\section{Availability-optimal replacement age of a focus ring}

A focus ring in an etch chamber is replaced at a planned age $T$, or at failure if that comes first. Age is counted in hours of plasma operation, and the chamber runs plasma whenever it is not stopped for a ring change. The problems below derive the age that maximizes the long-run fraction of time in operation.

\textbf{Conventions and premises.}
\begin{itemize}
\item The ring life $X$ has density $f$, survival function $R(t)=P(X>t)$ with $R(0)=1$ and $R(t)>0$ at every finite $t$, failure probability $F=1-R$, and finite mean life $\mu$.
\item The hazard $h=f/R$ is continuous for $t\ge 0$.
\item A planned stop has mean duration $t_p>0$ and a failure stop has mean duration $t_f>t_p$. Their difference is $\Delta=t_f-t_p$.
\item Every stop ends with a new ring. Successive cycles, each made of one operating period and one stop, are independent and identically distributed.
\end{itemize}

\subsection{Problem 1: availability of a replacement policy}

Express the long-run availability $A(T)$ through $R$, $t_p$ and $t_f$.

\textbf{Solution.} The operating time in a cycle is $U=\min(X,T)$. It exceeds $t$ with probability $R(t)$ if $t<T$, and with probability zero if $t\ge T$. The mean of a non-negative random variable is the integral of its exceedance probability, so
\begin{equation}
M(T)=E[U]=\int_0^T R(t)\,dt .
\label{eq:up}
\end{equation}
The cycle ends in a planned stop with probability $R(T)$ and in a failure stop with probability $F(T)$. The mean stop is
\begin{equation}
D(T)=t_pR(T)+t_fF(T)=t_p+\Delta\,F(T).
\label{eq:down}
\end{equation}
By the renewal-reward theorem, which applies to independent, identically distributed cycles of finite mean length, the long-run fraction of time in operation is the mean operating time divided by the mean cycle length:
\begin{equation}
A(T)=\frac{M(T)}{M(T)+D(T)}=\frac{1}{1+g(T)},\qquad g(T)=\frac{D(T)}{M(T)} .
\label{eq:avail}
\end{equation}
Maximizing $A$ is therefore the same as minimizing $g$, the stopped time per operating hour. Running every ring to failure is the limit $T\to\infty$, with $M\to\mu$ and $D\to t_f$.

\subsection{Problem 2: the stationarity condition}

Find the equation that a finite optimal age must satisfy.

\textbf{Solution.} From \eqref{eq:up} and \eqref{eq:down}, $M'=R$ and $D'=\Delta f=\Delta hR$. The quotient rule gives
\begin{equation}
g'(T)=\frac{D'M-DM'}{M^2}
=\frac{R(T)}{M(T)^2}\Bigl\{\Delta\bigl[h(T)M(T)-F(T)\bigr]-t_p\Bigr\}.
\label{eq:gprime}
\end{equation}
The prefactor is positive, so $g'=0$ requires the brace to vanish. With the abbreviations
\begin{equation}
G(T)=h(T)\int_0^T R(t)\,dt-\bigl[1-R(T)\bigr],\qquad c=\frac{t_p}{t_f-t_p},
\label{eq:G}
\end{equation}
the condition is
\begin{equation}
G(T^*)=c .
\label{eq:opt}
\end{equation}
Both sides are dimensionless. The stop durations enter through the ratio $t_f/t_p$ alone, because $c=1/(t_f/t_p-1)$. Doubling both durations leaves $T^*$ unchanged.

\subsection{Problem 3: existence and uniqueness}

Let $h$ be differentiable with $h'(t)>0$ for $t>0$. Show when \eqref{eq:opt} has a solution, and that this solution is the global maximum of $A$.

\textbf{Solution.} Differentiate $G$ and use $f=hR$:
\begin{equation}
G'(T)=h'M+hR-f=h'(T)\,M(T)>0 .
\label{eq:Gprime}
\end{equation}
So $G$ rises strictly from $G(0)=0$ towards
\begin{equation}
G(\infty)=h(\infty)\,\mu-1,
\label{eq:Ginf}
\end{equation}
where $h(\infty)$ may be infinite. By \eqref{eq:gprime}, $g'$ has the sign of $G-c$. Two cases follow.
\begin{itemize}
\item If $G(\infty)>c$, there is one root $T^*$. The ratio $g$ falls before it and rises after it, so $T^*$ is the global maximum of $A$.
\item If $G(\infty)\le c$, then $G<c$ at every finite age. The ratio $g$ keeps falling, and running to failure is best.
\end{itemize}
Since $1+c=t_f/\Delta$, a finite optimum exists precisely when
\begin{equation}
h(\infty)\,\mu>\frac{t_f}{t_f-t_p}.
\label{eq:exist}
\end{equation}

A rising hazard alone does not guarantee this. Take a model ring that fails after two successive damage stages, each exponentially distributed with rate $\lambda$. Then
\begin{equation}
R(t)=(1+\lambda t)e^{-\lambda t},\qquad h(t)=\frac{\lambda^2t}{1+\lambda t},
\label{eq:twostage}
\end{equation}
with $\mu=2/\lambda$ and $h(\infty)=\lambda$. Condition \eqref{eq:exist} becomes $2>t_f/(t_f-t_p)$, or $t_f>2t_p$. If a failure stop is at most twice as long as a planned one, planned replacement lowers the availability of this model ring.

\subsection{Problem 4: constant hazard}

Show that a ring with constant hazard $\lambda>0$ has no finite optimal age.

\textbf{Solution.} Here $R=e^{-\lambda t}$ and $M(T)=(1-e^{-\lambda T})/\lambda$. Hence $hM=1-e^{-\lambda T}=F$, and $G(T)=0$ at every $T$. Since $c>0$, equation \eqref{eq:opt} has no solution. Explicitly,
\begin{equation}
g(T)=\lambda\Delta+\frac{\lambda t_p}{1-e^{-\lambda T}} ,
\label{eq:const}
\end{equation}
which falls strictly with $T$ towards $\lambda(\Delta+t_p)=\lambda t_f$. The availability rises towards $1/(1+\lambda t_f)$, the value for running to failure. An old ring with constant hazard has the same remaining life distribution as a new one, so a planned stop costs time and buys no reliability.

\subsection{Problem 5: availability at the optimum}

Express $A(T^*)$ through the hazard at the optimal age.

\textbf{Solution.} Setting the brace in \eqref{eq:gprime} to zero gives $\Delta hM=t_p+\Delta F=D$ at $T^*$. Dividing by $M$ yields $g(T^*)=\Delta\,h(T^*)$, and \eqref{eq:avail} becomes
\begin{equation}
A(T^*)=\frac{1}{1+(t_f-t_p)\,h(T^*)} .
\label{eq:Astar}
\end{equation}
At the best age, the hazard times the extra length of a failure stop equals the average stopped time per operating hour.

\subsection{Problem 6: Weibull life with shape 3}

Let $R(t)=\exp[-(t/\eta)^3]$ with scale $\eta$. Write \eqref{eq:opt} in the scaled age $x=T/\eta$, and solve it to second order in $c$.

\textbf{Solution.} The hazard is $h(t)=3t^2/\eta^3$. It rises without bound, so \eqref{eq:exist} holds for every $t_f>t_p$ and there is one finite optimum. Substituting $t=\eta u$ in the integral gives
\begin{equation}
3x^2\int_0^x e^{-u^3}\,du-\bigl(1-e^{-x^3}\bigr)=c .
\label{eq:weib}
\end{equation}
With $v=u^3$ the integral becomes a lower incomplete gamma function:
\begin{equation}
\int_0^x e^{-u^3}\,du=\frac13\,\gamma\!\left(\frac13,x^3\right),\qquad
\gamma(s,z)=\int_0^z v^{s-1}e^{-v}\,dv .
\label{eq:gam}
\end{equation}
For small $c$, expand the exponentials and set $y=x^3$:
\begin{equation}
3\left(y-\frac{y^2}{4}+\frac{y^3}{14}\right)-\left(y-\frac{y^2}{2}+\frac{y^3}{6}\right)+O(y^4)
=2y-\frac{y^2}{4}+\frac{y^3}{21}+O(y^4).
\label{eq:series}
\end{equation}
Equating this to $c$ gives $y=c/2+y^2/8+O(y^3)$. Inserting $y=c/2$ in the quadratic term yields
\begin{equation}
\left(\frac{T^*}{\eta}\right)^3=\frac{c}{2}+\frac{c^2}{32}+O(c^3).
\label{eq:small}
\end{equation}
To leading order $F(T^*)=y=c/2$, so $\Delta F(T^*)=t_p/2$. The mean extra time lost to failures in a cycle is then half a planned stop.

\subsection{Problem 7: the focus ring}

A model focus ring has Weibull shape 3 and an assumed scale $\eta=600$ h of plasma operation. The assumed mean stops, including requalification of the chamber, are $t_p=4$ h and $t_f=20$ h. Find the best replacement age, the availability there, and the change from running to failure.

\textbf{Solution.} The right-hand side of \eqref{eq:weib} is $c=0.250$. The numerical root is $x^*=0.5026$, so
\begin{equation}
T^*=\eta x^*=301.6\ \text{h}.
\label{eq:Tnum}
\end{equation}
The two terms of \eqref{eq:small} give 301.6 h, which differs from the root by less than 1 h.

At this age $\Delta h(T^*)=3\Delta x^{*2}/\eta=0.0202$, and \eqref{eq:Astar} gives an availability of 98.02\,\%. A fraction $F(T^*)$ of 11.9\,\% of the rings still fails before the planned change.

For comparison, \eqref{eq:avail} is evaluated at half and at twice the best age. For running to failure the mean life is $\mu=\eta\,\Gamma(4/3)=535.8$ h, and $A=\mu/(\mu+t_f)$.

\begin{center}
\begin{tabular}{lccc}
Policy & Age (h) & Availability (\%) & Stopped time (\%)\\
\hline
Half the best age & 150.8 & 97.25 & 2.75\\
Best age & 301.6 & 98.02 & 1.98\\
Twice the best age & 603.1 & 97.16 & 2.84\\
Run to failure & none & 96.40 & 3.60\\
\end{tabular}
\end{center}

Planned replacement at $T^*$ cuts the stopped share of time from 3.60\,\% to 1.98\,\%. The price is ring consumption: the mean cycle $M+D$, which uses one ring, shortens from 555.8 h to 298.2 h. These values belong to the model ring with the assumed scale and stop durations. For another scale with the same ratio $t_f/t_p$, the best age is $x^*$ times that scale.

The availability climbs steeply at early ages and falls more gently beyond its maximum at $T^*$, towards the value for running to failure. The figure shows $A(T)$ for the model ring with $\eta=600$ h, $t_p=4$ h and $t_f=20$ h held fixed.

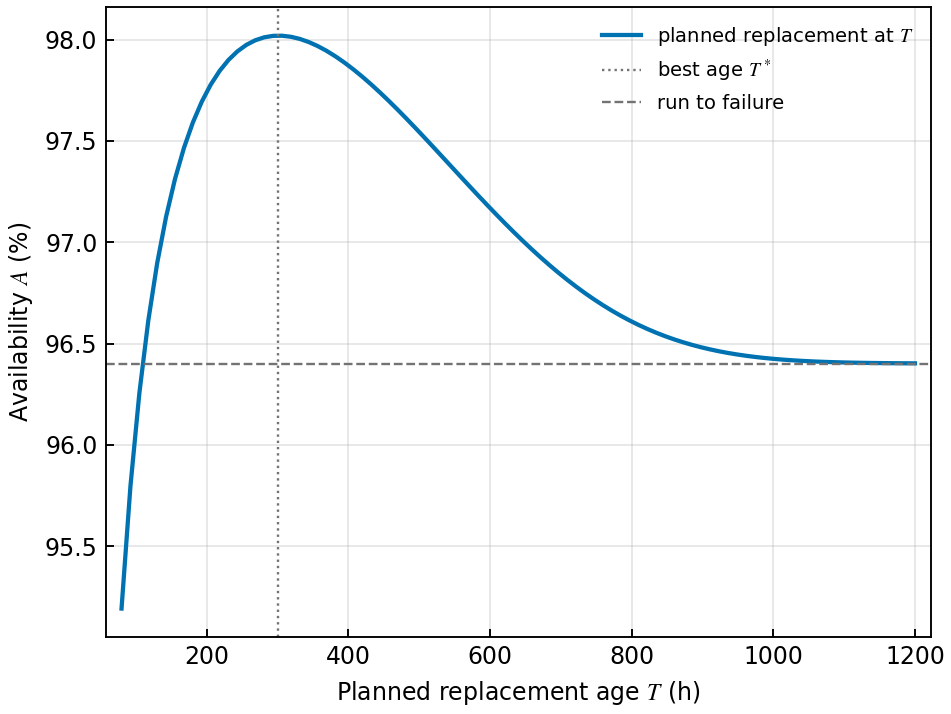

